# Why do gas-filled domes on a layered crystal share one aspect ratio?

**Question.** Hydrogen gas lifts single layers of MoS₂ off the crystal beneath and forms round domes. Suppose that domes of different radius $R$ all have the same ratio of central height to radius, $h/R=$ 0.16. Why does the size drop out, and how do I get the adhesion energy per area from this ratio? I would like to see the numerical prefactors derived too.

**Answer.** The elastic energy of a stretched dome with fixed $h/R$ grows as $R^2$, and so does the adhesion energy paid to open it. Their balance at the rim therefore fixes $h/R$. The derivation below solves the dome's shape first, then finds its energy, and finally lets the rim move.

## Premises and conventions

- The layer is an isotropic, linearly elastic sheet with two-dimensional Young's modulus $Y$ (force per length) and Poisson ratio $0\le\nu<1$.
- It has no bending stiffness and no tension before inflation.
- Slopes are small, and strains are kept to second order in the slope.
- The substrate is rigid. The attached sheet outside $r=R$ is unstrained and does not slide.
- The pressure difference $p=p_{\rm in}-p_{\rm out}>0$ is uniform. The temperature and the amount of trapped gas are fixed.
- $\Gamma$ is the energy per area needed to separate sheet and substrate. It is constant, and the rim moves reversibly.

Let $w(r)$ be the height, $u(r)$ the radial displacement, and $N_r,N_\theta$ the radial and hoop tensions per length. A prime on these functions means $d/dr$.

## 1. Equation for the tension

The strains and Hooke's law are

$$e_r=u'+\tfrac12 w'^2=\frac{N_r-\nu N_\theta}{Y},\qquad e_\theta=\frac ur=\frac{N_\theta-\nu N_r}{Y}.$$

In-plane equilibrium gives $N_\theta=(rN_r)'$. Vertical equilibrium of the disc inside radius $r$ reads $-2\pi r N_r w'=\pi r^2p$, so

$$w'=-\frac{pr}{2N_r}.$$

Since $u=re_\theta$, eliminating $u$ gives $e_r-(re_\theta)'=\tfrac12w'^2$. Insert Hooke's law. The terms with $\nu$ cancel because $N_\theta=(rN_r)'$, leaving

$$N_r-\big(r(rN_r)'\big)'=\tfrac12Yw'^2.$$

Expanding the left side and inserting $w'$,

$$N_r''+\frac3rN_r'=-\frac{Yp^2}{8N_r^2}.$$

Now set

$$\lambda=\left(\frac{pR}{Y}\right)^{1/3},\quad r=Rx,\quad N_r=Y\lambda^2n(x),\quad w=R\lambda\,\omega(x).$$

All parameters leave the equations:

$$n_{xx}+\frac3x n_x=-\frac1{8n^2},\qquad \omega_x=-\frac{x}{2n}.$$

The clamped rim has $u(R)=0$, hence $N_\theta=\nu N_r$ there, or $n_x(1)+(1-\nu)n(1)=0$. Thus $n$ and $\omega$ depend on $x$ and $\nu$ alone.

## 2. Solving for the shape

With $s=x^2$ the tension equation becomes $s\,n_{ss}+2n_s=-1/(32n^2)$. Write $n=b\,g(q)$ with $q=q_1s$, $b=n(0)$ and $32b^3q_1=1$. Then, with primes on $g$ meaning $d/dq$,

$$q\,g''+2g'=-\frac1{g^2},\qquad g(0)=1.$$

Expand $g=\sum a_kq^k$ and $1/g^2=\sum f_kq^k$, with $a_0=f_0=1$. Matching powers in the differential equation gives the first relation below. The identity $g\,(g^{-2})'=-2g'g^{-2}$ gives the second:

$$a_{k+1}=-\frac{f_k}{(k+1)(k+2)},\qquad f_k=-\frac1k\sum_{j=1}^{k}(k+j)\,a_jf_{k-j}.$$

The series begins $g=1-\tfrac12q-\tfrac16q^2-\dots$. By induction every $f_k$ is positive and every later $a_k$ is negative.

The rim condition fixes $q_1$:

$$2q_1g'(q_1)+(1-\nu)g(q_1)=0.$$

At $q_1=0$ the left side equals $1-\nu>0$. It decreases with $q_1$ because all $a_k$ with $k\ge1$ are negative, so there is at most one root within the series' range of convergence.

Integrating $\omega_x$ from the centre to the rim, where $\omega=0$, gives the central height:

$$\frac{h}{R\lambda}=\omega(0)=\int_0^1\frac{ds}{4n}=\left(\frac{q_1}{2}\right)^{1/3}I_0,\qquad I_0=\int_0^1\frac{ds}{g(q_1s)}.$$

Cube this and use $\lambda^3=pR/Y$:

$$\boxed{p=K(\nu)\,\frac{Yh^3}{R^4}},\qquad K=\frac{2}{q_1I_0^3}.$$

For the volume, integrate by parts:

$$V=\int_0^R2\pi r\,w\,dr=-\pi\int_0^Rr^2w'\,dr=\pi R^3\lambda\int_0^1\frac{s\,ds}{4n}.$$

Dividing by $\pi R^2h$ gives

$$\boxed{V=C(\nu)\,\pi R^2h},\qquad C=\frac{I_1}{I_0},\quad I_1=\int_0^1\frac{s\,ds}{g(q_1s)}.$$

## 3. Stretching energy

Hold $R$ fixed and inflate slowly from the flat state. Since $h=V/(C\pi R^2)$,

$$p=\frac{KY}{\pi^3C^3}\frac{V^3}{R^{10}}.$$

The clamp does no work, so the work of the pressure difference is stored in the sheet:

$$U(V,R)=\int_0^Vp\,dV'=\frac{KY}{4\pi^3C^3}\frac{V^4}{R^{10}}=\frac{pV}{4}.$$

The factor $1/4$ comes from $p\propto V^3$ at fixed radius.

## 4. Letting the rim move

The free energy of sheet, gas, surroundings and opened interface is, up to a constant,

$$F(V,R)=U(V,R)+F_{\rm gas}(V)+p_{\rm out}V+\pi R^2\Gamma.$$

Stationarity in $V$ gives $\partial U/\partial V=p_{\rm in}-p_{\rm out}=p$, the pressure balance already used. It needs no ideal-gas law.

Stationarity in $R$ at fixed $V$ uses $U\propto R^{-10}$:

$$-\frac{10U}{R}+2\pi R\Gamma=0\quad\Longrightarrow\quad \Gamma=\frac{5U}{\pi R^2}=\frac{5pV}{4\pi R^2}.$$

The second derivative, $110\,U/R^2+2\pi\Gamma$, is positive, so this is a minimum in $R$ at fixed $V$. Inserting $V$ and then $p$,

$$\boxed{\Gamma=\tfrac54\,C\,p\,h=\tfrac54\,CK\,Y\left(\frac hR\right)^4}$$

and therefore

$$\boxed{\frac hR=\left(\frac{4\Gamma}{5CKY}\right)^{1/4}}.$$

No length appears on the right. Domes that share $\Gamma$, $Y$ and $\nu$ share $h/R$, whatever amount of gas they hold. Their pressure difference does depend on size: $p=KY(h/R)^3/R$, so a smaller dome has a larger $p$.

The sum of stretching and adhesion energy has a single minimum, at the equilibrium radius $R_0$, where the steep fall of $U$ balances the rise of $\pi R^2\Gamma$. The energies are plotted against $R/R_0$ at fixed $V$, $Y$, $\nu$ and $\Gamma$, in units of the adhesion energy $\pi R_0^2\Gamma$. In these units the curves are the same for every trapped volume; a different $V$ changes only $R_0$.

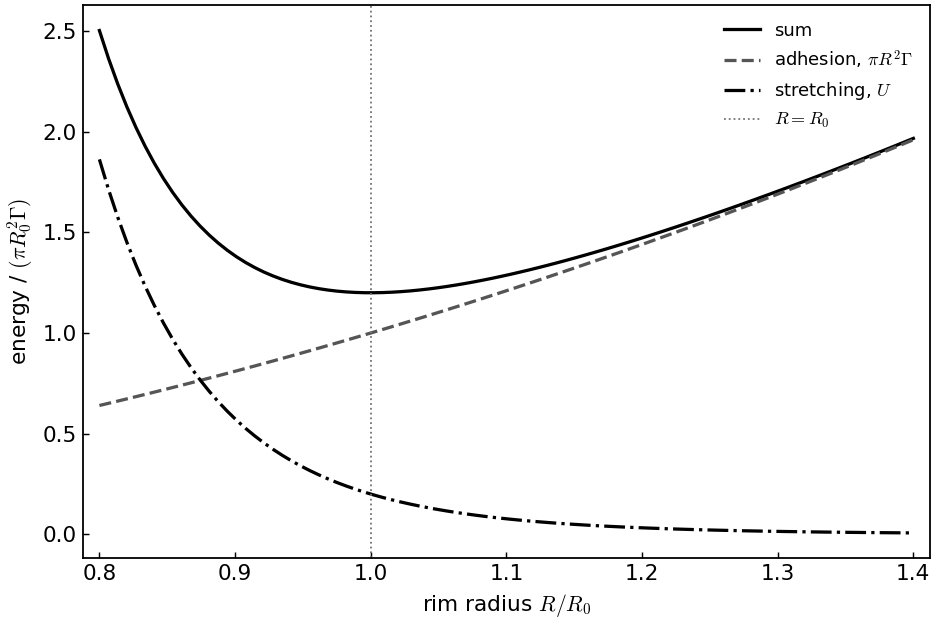

## 5. A check from the rim alone

The same $\Gamma$ follows from local quantities. At fixed $p$ consider $\Pi=U-pV$, whose integrand is $2\pi r(\varphi-pw)$, with $\varphi$ the elastic energy per area. Here $\partial\varphi/\partial u'=N_r$ and $\partial\varphi/\partial w'=N_rw'$.

For an equilibrium profile with $u=w=0$ at a movable end, the endpoint formula of variational calculus gives

$$\frac{d\Pi}{dR}=2\pi R\left[\varphi-N_ru'-N_rw'^2\right]_{r=R}.$$

At the rim $e_\theta=0$, hence $\varphi=\tfrac12N_re_r$, while $u'=e_r-\tfrac12w'^2$. Because $\Pi$ is the Legendre transform of $U$, its $R$-derivative at fixed $p$ equals that of $U$ at fixed $V$, namely $-2\pi R\Gamma$. Thus

$$\Gamma=\tfrac12N_r\left(e_r+w'^2\right)_{r=R},\qquad e_r(R)=\frac{(1-\nu^2)N_r(R)}{Y}.$$

In units of $Y\lambda^4$ the energy route gives $\tfrac54C\omega(0)$, and the rim route gives $\tfrac12[(1-\nu^2)n(1)^2+1/(4n(1))]$. The illustration evaluates both.

## 6. Numbers for an MoS₂ dome

Take $h/R=$ 0.16 and a dome radius of 500 nm, so $h=$ 80.0 nm. The Poisson ratio is an assumed model parameter, $\nu=$ 0.25.

For $Y$ I use a model sheet of thickness $c/2$, one layer of the two-layer 2H cell. I assume that it keeps the bulk $C_{11}$ and that normal stress is not coupled to in-plane strain. At $e_\theta=0$ Hooke's law gives $N_r=Ye_r/(1-\nu^2)$, so

$$Y=(1-\nu^2)\,C_{11}\,\frac c2.$$

The compiled values are $C_{11}=$ 238 GPa (Guerrero 2021) and $c=$ 12.294 Å (arXiv:1605.07067). They give $Y=$ 137 N/m.

I cut the series for $g$ after $q^{12}$. Cutting it after $q^{10}$ instead changes $K$ by less than one part in a thousand. The results are:

| Quantity | Value |
|---|---|
| $q_1$ | 0.405 |
| $K$ | 3.39 |
| $C$ | 0.523 |
| $\Gamma/(Y\lambda^4)$, energy route | 0.435 |
| $\Gamma/(Y\lambda^4)$, rim route | 0.435 |

The pressure difference follows from the first boxed result:

$p=KYh^3/R^4=$ 3.81 MPa.

The adhesion energy follows from the aspect ratio:

$\Gamma=\tfrac54CKY(h/R)^4=$ 0.199 J/m².

The small-slope premise can be examined at the rim, where $|w'|=\lambda/(2n(1))=$ 0.371. There the quadratic expression $\tfrac12w'^2$ exceeds $\sqrt{1+w'^2}-1$, the elongation that this slope would give at $u'=0$, by 3.3 percent.

For this model sheet, doubling the radius at the same $\Gamma$ doubles $h$ and halves $p$. The product $ph$, and with it $\Gamma=\tfrac54Cph$, stays the same.